# Transition probabilities of the forced oscillator: two derivations

## 1. Model and result

When a model trap in a gate oxide changes its charge, the surrounding atoms are pulled toward new equilibrium positions. We describe their breathing motion by one coordinate $x$ with effective mass $M$ and angular frequency $\omega$, both the same in the two charge states. The change of charge enters as a prescribed force $F(t)$, counted positive toward increasing $x$:

$$H(t)=\frac{p_x^2}{2M}+\frac12M\omega^2x^2-F(t)\,x. \tag{1}$$

The force is piecewise smooth, vanishes for $t<0$ and has a constant value $F_1$ for $t>\tau$. A sudden step is the case $\tau=0$, and a pulse is the case $F_1=0$. The oscillator starts in level $m$ of the unforced Hamiltonian. We want the probability $P(m\to n)$ of finding it, at a time after $\tau$, in level $n$ of the **final** Hamiltonian. Levels are counted from zero.

### Scaled variables

With the length $\ell=\sqrt{\hbar/M\omega}$, define $q=x/\ell$, $p=\ell p_x/\hbar$, $s=\omega t$ and $f=F/(M\omega^2\ell)$. Then $[q,p]=i$, and the Hamiltonian in units of $\hbar\omega$ is

$$h(s)=h_0-f(s)\,q,\qquad h_0=\tfrac12(p^2+q^2). \tag{2}$$

A prime will denote $d/ds$. The eigenstates $|m\rangle$ of $h_0$ have energies $m+\tfrac12$ and real, normalised wave functions $\psi_m(q)$. After the force has settled at the scaled value $f_1$, completing the square gives

$$h=\tfrac12\left[p^2+(q-f_1)^2\right]-\tfrac12f_1^2.$$

The final eigenstates $|n_{\rm f}\rangle$ therefore have the shifted wave functions $\psi_n(q-f_1)$.

### The parameter W

Consider a classical oscillator that starts at rest at the origin, and combine its position and momentum into the phasor $z=q_{\rm cl}+ip_{\rm cl}$. Hamilton's equations, $q_{\rm cl}'=p_{\rm cl}$ and $p_{\rm cl}'=-q_{\rm cl}+f$, become one linear equation:

$$z'=-iz+if,\qquad z(s)=i\,e^{-is}\int_0^s f(\bar s)\,e^{i\bar s}\,d\bar s. \tag{3}$$

Define $W$ as the energy of this classical oscillator above the bottom of the final well, in units of $\hbar\omega$:

$$W=\tfrac12\,|z-f_1|^2\qquad(t>\tau). \tag{4}$$

Integration by parts in (3) gives $z-f_1=-e^{-is}\int f'(\bar s)\,e^{i\bar s}\,d\bar s$, where a jump of the force counts as a delta function in $f'$. Thus $W$ is constant after $\tau$, and in physical units

$$W=\frac{1}{2M\hbar\omega^3}\left|\int_{-\infty}^{\infty}\frac{dF}{dt}\,e^{i\omega t}\,dt\right|^2. \tag{5}$$

### The result to be proved

For $n\ge m$,

$$P(m\to n)=P(n\to m)=\frac{m!}{n!}\,W^{\,n-m}\,e^{-W}\left[L_m^{(n-m)}(W)\right]^2, \tag{6}$$

with the convention $W^0=1$ and with the associated Laguerre polynomial

$$L_m^{(k)}(W)=\sum_{r=0}^{m}\frac{(m+k)!}{(m-r)!\,(k+r)!\,r!}\,(-W)^r. \tag{7}$$

For every initial level $m$, the change of quantum number has the mean and variance

$$\langle n-m\rangle=W,\qquad \operatorname{Var}(n-m)=(2m+1)\,W. \tag{8}$$

## 2. Route A: ladder operators and amplitudes

This route constructs the time-evolution operator and takes its matrix elements.

### Step A1. The displacement operator

Let $a=(q+ip)/\sqrt2$, so that $[a,a^\dagger]=1$, $a|m\rangle=\sqrt m\,|m-1\rangle$ and $h_0=a^\dagger a+\tfrac12$. For a complex number $\beta$, define the unitary operator

$$D(\beta)=\exp(\beta a^\dagger-\beta^*a).$$

If the commutator of two operators $A$ and $B$ is a number, the Baker–Campbell–Hausdorff formula reads $e^{A+B}=e^Ae^Be^{-[A,B]/2}$, and also $e^ABe^{-A}=B+[A,B]$. Any two linear combinations of $a$ and $a^\dagger$ meet this condition. Three rules follow:

$$D(\beta)=e^{-|\beta|^2/2}\,e^{\beta a^\dagger}e^{-\beta^*a}, \tag{9}$$

$$D(\alpha)D(\beta)=e^{i\operatorname{Im}(\alpha\beta^*)}D(\alpha+\beta),\qquad D^\dagger(\beta)\,a\,D(\beta)=a+\beta. \tag{10}$$

The operator $D(f_1/\sqrt2)=e^{-if_1p}$ shifts a wave function by $f_1$. The final eigenstates are therefore $|n_{\rm f}\rangle=D(f_1/\sqrt2)|n\rangle$.

### Step A2. Solving the Schrödinger equation

Write the evolution operator as $U=e^{-ih_0s}U_I$, which defines the interaction picture. Because $e^{ih_0s}ae^{-ih_0s}=ae^{-is}$, the equation $iU'=hU$ becomes

$$U_I'=\frac{if}{\sqrt2}\left(a^\dagger e^{is}+a\,e^{-is}\right)U_I,\qquad U_I(0)=1.$$

Introduce

$$\beta(s)=\frac{i}{\sqrt2}\int_0^sf(\bar s)\,e^{i\bar s}\,d\bar s=\frac{e^{is}z(s)}{\sqrt2},$$

where the second form follows from (3). The equation of motion is then

$$U_I'=(\beta'a^\dagger-\beta'^*a)\,U_I. \tag{11}$$

Now differentiate the three factors in (9), and move $a$ to the left with $e^{\beta a^\dagger}a=(a-\beta)e^{\beta a^\dagger}$:

$$D'=\left[-\tfrac12(\beta'\beta^*+\beta\beta'^*)+\beta'a^\dagger-\beta'^*(a-\beta)\right]D=\left[\beta'a^\dagger-\beta'^*a-i\operatorname{Im}(\beta'\beta^*)\right]D.$$

This differs from (11) by an imaginary number in the bracket, which a phase factor removes. The solution is

$$U_I=e^{i\varphi}D(\beta),\qquad \varphi(s)=\int_0^s\operatorname{Im}(\beta'\beta^*)\,d\bar s. \tag{12}$$

### Step A3. Reducing the amplitude to one matrix element

The transition amplitude is

$$\langle n_{\rm f}|U|m\rangle=e^{i\varphi}\,\langle n|D(-f_1/\sqrt2)\,e^{-ih_0s}D(\beta)|m\rangle.$$

Free evolution rotates the argument of a displacement: $e^{-ih_0s}D(\beta)=D(\beta e^{-is})\,e^{-ih_0s}$, and $\beta e^{-is}=z/\sqrt2$. The free evolution now acts on $|m\rangle$ and gives a phase. The two displacements combine by (10), so that

$$\langle n_{\rm f}|U|m\rangle=e^{i\chi-i(m+1/2)s}\,\langle n|D(\gamma)|m\rangle,\qquad \gamma=\frac{z-f_1}{\sqrt2}, \tag{13}$$

with the real phase $\chi=\varphi+\tfrac12f_1\operatorname{Im}z$. By (4), $|\gamma|^2=W$. The phases drop out of the probability, which is $P(m\to n)=|\langle n|D(\gamma)|m\rangle|^2$.

### Step A4. Evaluating the matrix element

In the form (9), $D(\gamma)$ first lowers the quantum number and then raises it. Take $n=m+k$ with $k\ge0$. A term that lowers $r$ times, with $0\le r\le m$, must raise $k+r$ times to arrive at $n$. The exponential series give

$$\langle m-r|e^{-\gamma^*a}|m\rangle=\frac{(-\gamma^*)^r}{r!}\sqrt{\frac{m!}{(m-r)!}},$$

$$\langle n|e^{\gamma a^\dagger}|m-r\rangle=\frac{\gamma^{k+r}}{(k+r)!}\sqrt{\frac{n!}{(m-r)!}}.$$

Multiply these and sum over the intermediate level:

$$\langle n|D(\gamma)|m\rangle=e^{-W/2}\,\gamma^k\sqrt{m!\,n!}\;\sum_{r=0}^m\frac{(-W)^r}{(m-r)!\,(k+r)!\,r!}.$$

By (7), the sum equals $L_m^{(k)}(W)/n!$. Hence

$$\langle n|D(\gamma)|m\rangle=\sqrt{\frac{m!}{n!}}\;\gamma^{\,n-m}\,e^{-W/2}\,L_m^{(n-m)}(W). \tag{14}$$

The squared modulus is the right side of (6). For the reverse transition, $D^\dagger(\gamma)=D(-\gamma)$ gives $\langle m|D(\gamma)|n\rangle=\langle n|D(-\gamma)|m\rangle^*$. Changing the sign of $\gamma$ leaves the modulus of (14) unchanged, so $P(n\to m)=P(m\to n)$.

### Step A5. Mean and variance

The probabilities $P(m\to n)$ form the distribution of the number operator $N=a^\dagger a$ in the state $D(\gamma)|m\rangle$. By (10),

$$D^\dagger ND=(a^\dagger+\gamma^*)(a+\gamma)=N+W+\gamma a^\dagger+\gamma^*a.$$

Apply this operator to $|m\rangle$:

$$\left(D^\dagger ND-m-W\right)|m\rangle=\gamma\sqrt{m+1}\,|m+1\rangle+\gamma^*\sqrt m\,|m-1\rangle.$$

The right side is orthogonal to $|m\rangle$, so the mean of $n$ is $m+W$. Its squared norm is then the variance, $(m+1)W+mW=(2m+1)W$. This proves (8) and completes route A.

## 3. Route B: phase space and a generating function

This route transports a distribution in the $(q,p)$ plane and obtains all the probabilities from one Gaussian integral.

### Step B1. The Wigner function

Let an operator $\rho$ have the position-space kernel $\rho(q_+,q_-)$, and write $q_\pm=q\pm y/2$. Its Wigner function is

$$w(q,p)=\frac1{2\pi}\int_{-\infty}^{\infty}\rho\!\left(q+\tfrac y2,\,q-\tfrac y2\right)e^{-ipy}\,dy. \tag{15}$$

In this section $q$ and $p$ are ordinary real variables. For two Hermitian operators with square-integrable kernels, Parseval's theorem in $y$ gives the trace rule

$$\operatorname{Tr}(\rho\sigma)=2\pi\iint w_\rho\,w_\sigma\,dq\,dp. \tag{16}$$

### Step B2. The equation of motion

With the potential $V(q)=\tfrac12q^2-fq$, the von Neumann equation $i\,\partial_s\rho=[h,\rho]$ reads

$$i\,\partial_s\rho=-\tfrac12\left(\partial_{q_+}^2-\partial_{q_-}^2\right)\rho+\left[V(q_+)-V(q_-)\right]\rho.$$

The difference of second derivatives is $2\,\partial_q\partial_y$. Since $V$ is quadratic, the difference of potentials is $(q-f)\,y$. Under the transform (15), $\partial_y$ becomes $ip$ and multiplication by $y$ becomes $i\,\partial_p$. After division by $i$,

$$\partial_sw+p\,\partial_qw+(f-q)\,\partial_pw=0. \tag{17}$$

This is the classical Liouville equation: $w$ is constant along classical trajectories. Put $\zeta=q+ip$. By the linearity of (3), the trajectory that starts at $\zeta_0$ is $\zeta=\zeta_0e^{-is}+z(s)$. Therefore

$$w(\zeta,s)=w\!\left(e^{is}[\zeta-z(s)],\,0\right). \tag{18}$$

The initial distribution rotates rigidly, while the point that started at the origin follows $z(s)$.

### Step B3. Treating all levels at once

For $0\le u<1$ and $0\le v<1$, define weighted sums of projectors on the initial and final levels:

$$\rho_u=\sum_{m=0}^\infty u^m|m\rangle\langle m|,\qquad \sigma_v=\sum_{n=0}^\infty v^n|n_{\rm f}\rangle\langle n_{\rm f}|.$$

Let $\rho_u$ evolve to a time after $\tau$. The evolution is linear, and the trace of an evolved initial projector with a final projector is a transition probability. Thus

$$G(u,v)\equiv\operatorname{Tr}\left[\rho_u(s)\,\sigma_v\right]=\sum_{m,n}P(m\to n)\,u^mv^n. \tag{19}$$

The kernel of $\rho_u$ at the start is given by Mehler's formula, which holds for $|u|<1$:

$$\sum_m u^m\psi_m(q_+)\psi_m(q_-)=\frac{\exp\left(-q^2/c_u-c_uy^2/4\right)}{\sqrt{\pi(1-u^2)}},\qquad c_u=\frac{1+u}{1-u}.$$

Insert it in (15) and use $\int e^{-c_uy^2/4-ipy}\,dy=2\sqrt{\pi/c_u}\;e^{-p^2/c_u}$. The result is a circular Gaussian:

$$w_u(\zeta)=\frac{1}{\pi(1+u)}\,e^{-|\zeta|^2/c_u}. \tag{20}$$

Rotation about its centre leaves this function unchanged, so by (18) it evolves into $w_u(\zeta-z)$. The final eigenfunctions are the initial ones shifted by $f_1$, so the Wigner function of $\sigma_v$ is $w_v(\zeta-f_1)$.

### Step B4. The overlap of two Gaussians

Completing the square in $q$ and in $p$ gives

$$\iint e^{-|\zeta-z|^2/c_u}\,e^{-|\zeta-f_1|^2/c_v}\,dq\,dp=\frac{\pi c_uc_v}{c_u+c_v}\exp\left(-\frac{|z-f_1|^2}{c_u+c_v}\right).$$

Here $|z-f_1|^2=2W$ by (4), and

$$c_u+c_v=\frac{2(1-uv)}{(1-u)(1-v)},\qquad \frac{c_uc_v}{c_u+c_v}=\frac{(1+u)(1+v)}{2(1-uv)}.$$

With the prefactors from (16) and (20), we obtain

$$G(u,v)=\frac1{1-uv}\exp\left[-W\,\frac{(1-u)(1-v)}{1-uv}\right]. \tag{21}$$

This function is symmetric in $u$ and $v$, which proves $P(m\to n)=P(n\to m)$. For $W=0$ it reduces to $\sum_m(uv)^m$, so every level is preserved, as (6) requires. In the next step we take $W>0$.

### Step B5. Extracting the probabilities

Probabilities lie between 0 and 1, so the series (19) converges absolutely for complex $u$ and $v$ of modulus less than 1. The function (21) is analytic in the same region, and the two agree there by the identity theorem. We may therefore substitute

$$u=\sqrt\xi/\lambda,\qquad v=\sqrt\xi\,\lambda,\qquad 0<\xi<1,\quad|\lambda|=1.$$

Then $u^mv^n=\xi^{(m+n)/2}\lambda^{n-m}$, so the power of $\lambda$ counts the change of quantum number. Since $(1-u)(1-v)=1+\xi-\sqrt\xi\,(\lambda+1/\lambda)$,

$$G=\frac{1}{1-\xi}\exp\left(-W\frac{1+\xi}{1-\xi}\right)\exp\left[\frac X2\left(\lambda+\frac1\lambda\right)\right],\qquad X=\frac{2W\sqrt\xi}{1-\xi}.$$

The last exponential is the generating function $\sum_{k=-\infty}^{\infty}I_k(X)\lambda^k$ of the modified Bessel functions. Comparing coefficients of $\lambda^k$ for $k\ge0$ gives

$$\sum_{m=0}^\infty P(m\to m+k)\,\xi^m=\frac{\xi^{-k/2}}{1-\xi}\exp\left(-W\frac{1+\xi}{1-\xi}\right)I_k(X). \tag{22}$$

The Hille–Hardy formula for products of Laguerre polynomials holds for $k>-1$ and $|\xi|<1$. With both arguments equal to $W$, it states

$$\sum_{m=0}^\infty\frac{m!}{(m+k)!}\left[L_m^{(k)}(W)\right]^2\xi^m=\frac{\xi^{-k/2}}{W^k(1-\xi)}\exp\left(-\frac{2W\xi}{1-\xi}\right)I_k(X). \tag{23}$$

Because $(1+\xi)/(1-\xi)=1+2\xi/(1-\xi)$, the right side of (22) is $W^ke^{-W}$ times the right side of (23). Equating the coefficients of $\xi^m$ yields

$$P(m\to m+k)=\frac{m!}{(m+k)!}\,W^ke^{-W}\left[L_m^{(k)}(W)\right]^2,$$

which is (6).

### Step B6. Mean and variance

The series (19) has non-negative coefficients, so it and its derivatives may be taken to the limit $v\to1$ term by term. First, $G(u,1)=1/(1-u)=\sum_mu^m$, which shows that the probabilities out of each level add up to 1. Differentiating (21) once and twice with respect to $v$, at $v=1$, gives

$$\sum_m u^m\langle n\rangle_m=\frac{W}{1-u}+\frac{u}{(1-u)^2},$$

$$\sum_m u^m\langle n(n-1)\rangle_m=\frac{W^2}{1-u}+\frac{4Wu}{(1-u)^2}+\frac{2u^2}{(1-u)^3}.$$

The subscript marks the initial level. The coefficient of $u^m$ is $m$ in $u/(1-u)^2$, and $m(m-1)$ in $2u^2/(1-u)^3$. Hence $\langle n\rangle_m=m+W$, and

$$\operatorname{Var}(n)=W^2+4mW+m(m-1)+(m+W)-(m+W)^2=(2m+1)W.$$

This proves (8) and completes route B.

## 4. What each route assumes

### Premises shared by both

1. There is one coordinate, with a harmonic potential and with constant $M$ and $\omega$.
2. The force is a prescribed function of time, independent of $x$ and of the oscillator's state. For the trap, the probabilities are conditional on the change of charge having taken place.
3. The oscillator evolves under (1), with no coupling to other modes, until its level is determined.
4. The force is zero at the start and constant at the end, and $n$ labels the levels of the final well.

Neither route expands in the strength of the force or in its duration. Under these premises, (6) and (8) hold for every $W\ge0$.

### Route A

The harmonic potential enters through $e^{ih_0s}ae^{-ih_0s}=ae^{-is}$, which expresses the equal spacing of the levels. The linear coupling makes the generator in (11) a linear combination of $a$ and $a^\dagger$. Together they supply the condition for the Baker–Campbell–Hausdorff formula, that the commutators are numbers.

The further inputs are the completeness of the number states and the finite sum (7). The route delivers amplitudes with their phases, (13) and (14). By linearity it therefore also gives the evolution of any superposition of initial levels.

### Route B

The harmonic potential and the linear coupling enter through $V(q_+)-V(q_-)=(q-f)\,y$, which turns the quantum equation of motion into (17). Equal $M$ and $\omega$ before and after make both Gaussians circular in the same scaled variables. Planck's constant sets the scale of these variables and thus the widths of the Gaussians, while their motion is classical.

The further inputs are the trace rule, Mehler's formula, the Bessel generating function and the Hille–Hardy formula, each within its stated range. The operators $\rho_u$ and $\sigma_v$ are diagonal in the respective levels, so the route delivers probabilities for initial levels and for their statistical mixtures.

The routes share the model and the definition of $W$. Route A uses no Wigner function or generating function, and route B uses no ladder operator or transition amplitude.

## 5. Numbers for a model oxide trap

Take an assumed effective mass of 60 amu, an assumed vibrational quantum $\hbar\omega$ of 40 meV and an assumed shift $d$ of the equilibrium position of 0.1 Å. All values below belong to this model. The period $2\pi/\omega$ is 103 fs, the length $\ell$ is 0.0417 Å, and the final force $F_1=M\omega^2d$ is 23.0 eV/nm.

### Sudden force

For a step, $dF/dt=F_1\delta(t)$, and (5) gives $W=S$, where

$$S=\frac{F_1^2}{2M\hbar\omega^3}=\frac{d^2}{2\ell^2}$$

defines the Huang–Rhys factor. Here $S$ is 2.87. The mean vibrational energy gained, $S\hbar\omega$, is 115 meV for every initial level. Equations (6) and (8) give:

| Final level $n$ | From $m=0$ | From $m=1$ | From $m=2$ |
|---|---|---|---|
| 0 | 0.0567 | 0.1627 | 0.2335 |
| 1 | 0.1627 | 0.1983 | 0.0617 |
| 2 | 0.2335 | 0.0617 | 0.0218 |
| 3 | 0.2234 | 0.0013 | 0.1206 |
| 4 | 0.1603 | 0.0712 | 0.0722 |
| 5 | 0.0921 | 0.1454 | 0.0012 |
| 6 | 0.0440 | 0.1502 | 0.0384 |
| 7 | 0.0181 | 0.1073 | 0.1107 |
| Mean over all $n$ | 2.87 | 3.87 | 4.87 |
| Variance over all $n$ | 2.87 | 8.61 | 14.4 |

Since $L_0^{(k)}=1$, the column for $m=0$ is the Poisson distribution $e^{-W}W^n/n!$. For $m=1$, the polynomial is $L_1^{(n-1)}(W)=n-W$, so

$$P(1\to n)=\frac{W^{n-1}e^{-W}}{n!}\,(n-W)^2.$$

The two terms of the sum in step A4 have opposite signs and cancel when $W=n$. This produces the dip at $n=3$, the integer nearest to $S$.

### Finite rise time

If the force rises linearly to $F_1$ in the time $\tau$, then $dF/dt=F_1/\tau$ during the rise, and (5) gives

$$W=S\left[\frac{\sin(\omega\tau/2)}{\omega\tau/2}\right]^2.$$

Rise times of 10, 50 and 250 fs give $W$ equal to 2.78, 1.24 and 0.0465. The limit $\omega\tau\to0$ recovers the step. Since $W\le4S/(\omega\tau)^2$, the limit $\omega\tau\to\infty$ gives $P(m\to m)\to1$: the oscillator follows the moving well adiabatically.

Evaluating (5) for a linear rise connects the sudden and adiabatic limits, as the plot of $W$ against $\tau$ shows for $S$ = 2.87 and $\hbar\omega$ = 40 meV. The mean number of quanta gained falls from $S$ to zero as the rise time grows to one period, 103 fs. It vanishes again at every further multiple of the period, where each level is preserved exactly, and between these zeros it rises only as far as the bound $4S/(\omega\tau)^2$.

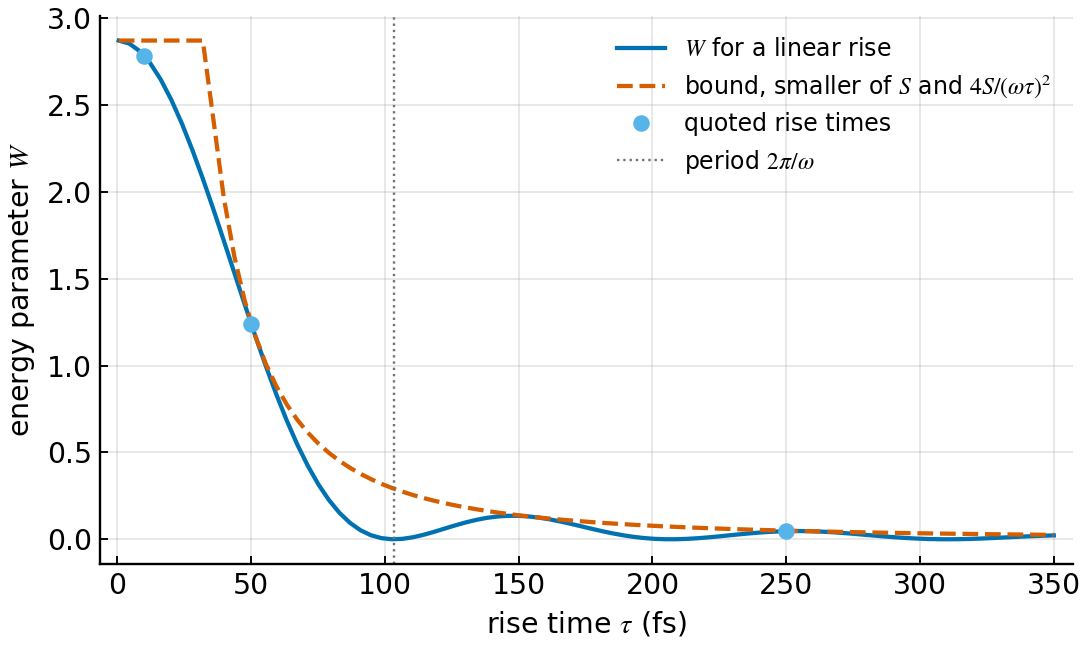

### Thermal initial state

Suppose the mode starts in equilibrium at temperature $T$. Its level populations are $(1-\xi)\xi^m$ with $\xi=e^{-\hbar\omega/k_BT}$. Multiplying (22) by $1-\xi$ gives the probability of a net gain of $k\ge0$ quanta:

$$P_k=\xi^{-k/2}\exp\left(-W\frac{1+\xi}{1-\xi}\right)I_k\!\left(\frac{2W\sqrt\xi}{1-\xi}\right).$$

A loss of $k$ quanta starts $k$ levels higher than the corresponding gain, so the symmetry in (6) gives $P_{-k}=\xi^kP_k$. Every initial level has the same mean change $W$. The variance of $k$ is therefore the thermal average of $(2m+1)W$:

$$\operatorname{Var}(k)=W\,\frac{1+\xi}{1-\xi}=W\coth\frac{\hbar\omega}{2k_BT}.$$

For the sudden force at 300 K, the probability of no net change is 0.0790, compared with 0.0567 at zero temperature. The standard deviation of the vibrational energy gained is 84.1 meV, compared with 67.8 meV at zero temperature, while its mean remains 115 meV.